## Band-tail levels of a thin silicon nanowire

**Lecturer.** Here is the problem. A long, thin silicon nanowire is modelled by its lowest subband, with one parabolic valley and an assumed effective mass of 0.2 electron masses. Along the axis $x$ the subband edge fluctuates by $U(x)$, a Gaussian white noise:

$$\langle U\rangle=0,\qquad \langle U(x)U(x')\rangle=W\,\delta(x-x').$$

The strength $W$ is assumed to be 400 meV² nm. Energies $E$ are measured from the mean subband edge, and the disorder does not act on spin. Let $N(E)$ be the number of levels below $E$ per unit length, for one spin.

- (a) Find the length and energy scales of the disorder.
- (b) How many levels does a section of 1000 nm hold on average below −15 meV, below 0 and below +30 meV?
- (c) What is the density of states $dN/dE$ at $E=0$?

**Student.** Why is $W$ not simply an energy squared?

**Lecturer.** Because $\delta(x-x')$ carries an inverse length. $W$ must supply energy squared times length.

### Scales

**Lecturer.** The Schrödinger equation is

$$-\frac{\hbar^2}{2m}\psi''+U\psi=E\psi .$$

Choose a length $\ell$ and set $E_0=\hbar^2/(2m\ell^2)$. With $s=x/\ell$, $\eta=U/E_0$ and $y=-E/E_0$ it becomes

$$\frac{d^2\psi}{ds^2}=(\eta+y)\,\psi,\qquad \langle\eta(s)\eta(s')\rangle=\frac{W}{E_0^2\,\ell}\,\delta(s-s').$$

I fix $\ell$ by asking that the last prefactor be 2:

$$\ell=\left(\frac{\hbar^4}{2m^2W}\right)^{1/3}.$$

**Student.** Then part (a) is just insertion. $\hbar^2/2m$ is 190 meV nm², so $\ell$ is 5.66 nm and $E_0$ is 5.94 meV.

**Lecturer.** Yes. These two numbers belong to the model, since they rest on the assumed mass and noise strength.

### Counting levels by counting nodes

**Student.** For the count, don't I need the eigenvalues of a random operator?

**Lecturer.** You need their number, and Sturm's oscillation theorem gives it. Clamp the wire at both ends. Start a solution with $\psi=0$ at the left end and integrate at energy $E$. Its number of zeros inside the wire equals the number of eigenvalues below $E$. So $N(E)$ is the number of nodes per length in a long wire.

Now follow $\zeta=\psi^{-1}d\psi/ds$. Differentiation gives

$$\frac{d\zeta}{ds}=-\zeta^2+y+\eta(s).$$

Near a node at $s_0$, $\zeta\approx1/(s-s_0)$. Hence $\zeta$ runs off to $-\infty$ and re-enters at $+\infty$, once per node.

**Student.** So I want the rate at which $\zeta$ leaves through $-\infty$?

**Lecturer.** Exactly that rate. The noise is additive with strength 2, which gives a diffusion coefficient of 1. The probability density $P(\zeta)$ obeys the Fokker–Planck equation

$$\frac{\partial P}{\partial s}=\frac{\partial}{\partial\zeta}\left[(\zeta^2-y)P+\frac{\partial P}{\partial\zeta}\right].$$

In the stationary state the bracket is a constant $\nu$, the flux towards $-\infty$. By ergodicity it equals the nodes per unit $s$, so $\nu=N\ell$.

**Student.** A stationary state with zero flux would be simpler. Why not take $\nu=0$?

**Lecturer.** Try it. With $\varphi(\zeta)=\zeta^3/3-y\zeta$ you get $P\propto e^{-\varphi(\zeta)}$, which diverges as $\zeta\to-\infty$ and cannot be normalised. The normalisable solution carries a flux:

$$P(\zeta)=\nu\int_{-\infty}^{\zeta}e^{\varphi(u)-\varphi(\zeta)}\,du .$$

### Normalisation

**Lecturer.** Demand $\int P\,d\zeta=1$. Use $t=\zeta-u>0$ and the midpoint $w=(\zeta+u)/2$, whose Jacobian is 1. Then

$$\varphi(\zeta)-\varphi(u)=t\,w^2+\frac{t^3}{12}-y\,t .$$

The $w$ integral is Gaussian and gives $\sqrt{\pi/t}$, so

$$\frac1\nu=\sqrt\pi\,I(y),\qquad I(y)=\int_0^\infty \frac{dt}{\sqrt t}\,e^{yt-t^3/12}.$$

**Student.** I could integrate that numerically and stop. Where would Airy functions come from?

**Lecturer.** From the differential equation that $I$ satisfies. Differentiate under the integral:

$$I'''-4yI'-2I=\int_0^\infty\frac{t^3-4yt-2}{\sqrt t}\,e^{yt-t^3/12}dt=\Big[-4\sqrt t\,e^{yt-t^3/12}\Big]_0^\infty=0 .$$

The products $\mathrm{Ai}^2$, $\mathrm{Ai}\,\mathrm{Bi}$ and $\mathrm{Bi}^2$ solve the same third-order equation, so $I$ is a combination of them.

**Student.** That leaves three unknown coefficients.

**Lecturer.** The limit $y\to-\infty$ fixes all three. There the cubic term drops out and $I\to\sqrt{\pi/|y|}$, without oscillation. With $\theta=\tfrac23|y|^{3/2}+\tfrac{\pi}{4}$, the Airy functions tend to

$$\mathrm{Ai}\to\frac{\sin\theta}{\sqrt\pi\,|y|^{1/4}},\qquad \mathrm{Bi}\to\frac{\cos\theta}{\sqrt\pi\,|y|^{1/4}} .$$

To cancel the oscillation, the two squares need equal weights and the mixed product must be absent. Matching the size gives $I=\pi^{3/2}[\mathrm{Ai}^2(y)+\mathrm{Bi}^2(y)]$. Therefore

$$\boxed{N(E)=\frac{1}{\pi^2\,\ell\,\left[\mathrm{Ai}^2(y)+\mathrm{Bi}^2(y)\right]},\qquad y=-\frac{E}{E_0}}$$

In units with $\hbar^2/2m=1$ and noise strength $D$, $1/\ell=(D/2)^{1/3}$ and $y=-E(2/D)^{2/3}$. This is Halperin's formula.

**Student.** And this is the density of states?

**Lecturer.** It is the integrated one. Its unit is an inverse length, with no inverse energy. The density of states is its derivative, which we need for part (c).

### Part (b): the numbers

**Student.** Let me write $M=\mathrm{Ai}^2+\mathrm{Bi}^2$ and insert.

| $E$ (meV) | $y$ | $M(y)$ | $N$ (nm⁻¹) | levels in the section |
|---|---|---|---|---|
| −15 | 2.52 | 45.0 | 3.98 × 10⁻⁴ | 0.398 |
| 0 | 0 | 0.504 | 0.0355 | 35.5 |
| +30 | −5.05 | 0.142 | 0.126 | 126 |

**Lecturer.** Good. These are counts for one spin; for both spins, double them. The first row also says that one tail level below −15 meV occurs per 2520 nm of wire, on average.

**Student.** Disorder has pushed levels below the edge. Must the count at +30 meV then fall short of the clean wire's?

**Lecturer.** Compare them. The clean wire has $N_{\rm c}=\sqrt{2mE}/(\pi\hbar)=\sqrt{|y|}/(\pi\ell)$ for $E>0$. For the section that is 126.32 levels, against 126.47 with disorder.

**Student.** The disordered wire has more. Is that an accident of this energy?

**Lecturer.** No. For $y<0$ the factor $e^{-t^3/12}$ is below 1, so $I<\sqrt{\pi/|y|}$, and $N=1/(\sqrt\pi\,\ell I)$ exceeds $N_{\rm c}$ at each positive energy. A level that moves from above the edge to below it still counts as lying below +30 meV, so moving it down removes nothing from that count.

The energy $E$ runs through the mean subband edge in the plot of the level count per spin, drawn for noise strengths $W$ of 50, 400 and 3200 meV² nm, with the mass held at 0.2 electron masses and the section at 1000 nm. Stronger noise raises the count at the edge and stretches the tail below it, while far above the edge the three curves draw together.

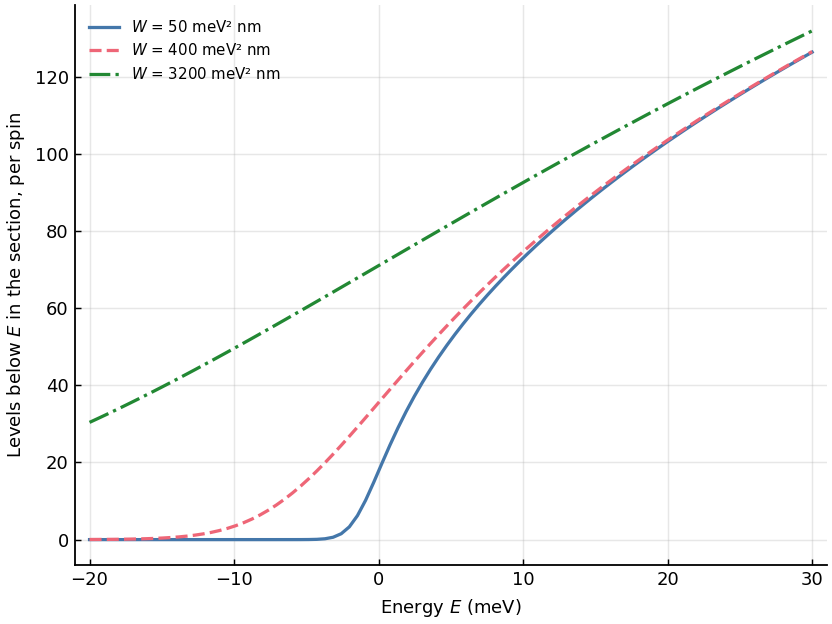

### The tail

**Student.** For the first row, could I have used a plain exponential instead of Airy functions?

**Lecturer.** You can derive one. For large positive $y$ the exponent $yt-t^3/12$ peaks at $t=2\sqrt y$, with height $\tfrac43y^{3/2}$ and second derivative $-\sqrt y$. Laplace's method gives $I\approx\sqrt{\pi/y}\;e^{4y^{3/2}/3}$, and so

$$N(E)\approx\frac{\sqrt{2m|E|}}{\pi\hbar}\exp\left[-\frac43\left(\frac{|E|}{E_0}\right)^{3/2}\right],\qquad E\to-\infty .$$

**Student.** At −15 meV that gives 0.426 levels in the section. It is 1.07 times the Airy result.

**Lecturer.** So here the asymptotic form overestimates the count. At $E=0$ it would give zero, whereas the table has a finite number there.

**Student.** I still don't trust the power $3/2$. A Gaussian potential suggests $E^2$ in the exponent.

**Lecturer.** Then obtain the exponent independently. A potential $U(x)$ has the Gaussian weight $\exp[-\int U^2dx/(2W)]$. Seek the well of least cost $\int U^2dx/(2W)$ that holds a level at $-|E|$. A small change $\delta U$ shifts that level by $\int\psi^2\,\delta U\,dx$ for normalised $\psi$, so the cost is stationary when $U\propto-\psi^2$. The Schrödinger equation then has the localised solution

$$\psi\propto\frac{1}{\cosh\kappa x},\qquad U=-\frac{2|E|}{\cosh^2\kappa x},\qquad \kappa=\frac{\sqrt{2m|E|}}{\hbar}.$$

**Student.** The integral of $1/\cosh^4\kappa x$ is $4/(3\kappa)$, so the cost is

$$\frac{1}{2W}\,4E^2\,\frac{4}{3\kappa}=\frac{8E^2}{3\kappa W}.$$

There is my $E^2$, but $\kappa$ grows as $|E|^{1/2}$.

**Lecturer.** A deeper level has a narrower well, and that takes half a power away. At −15 meV your cost is 5.35, a pure number. It equals $\tfrac43(|E|/E_0)^{3/2}$, the exponent we found from the flux.

### Part (c): density of states at the edge

**Student.** Since $dy/dE=-1/E_0$, the chain rule gives

$$\frac{dN}{dE}=\frac{M'(y)}{\pi^2\,\ell\,E_0\,M(y)^2},\qquad M'=2(\mathrm{Ai}\,\mathrm{Ai}'+\mathrm{Bi}\,\mathrm{Bi}').$$

At $y=0$, $M'$ is 0.368. Hence $dN/dE$ is 0.00435 meV⁻¹ nm⁻¹, or 4.35 levels per meV in the section, for one spin. But the clean density diverges at this energy. Shouldn't a trace of that survive?

**Lecturer.** The clean density goes as $E^{-1/2}$ just above the edge and does diverge there. In your formula $M$ is smooth and positive at $y=0$, so white noise of any nonzero strength makes the density finite. Its size at the edge scales as $1/(\ell E_0)\propto\ell$, and $\ell\propto W^{-1/3}$. Eight times the noise strength therefore halves the density of states at $E=0$.

**Student.** So the results are:

- (a) $\ell$ = 5.66 nm and $E_0$ = 5.94 meV.
- (b) 0.398, 35.5 and 126 levels per spin in 1000 nm, in order of rising energy.
- (c) 4.35 levels per meV and spin in the same length.

**Lecturer.** They hold under the premises we used: one parabolic subband, Gaussian white noise of zero mean, and averages over a long wire.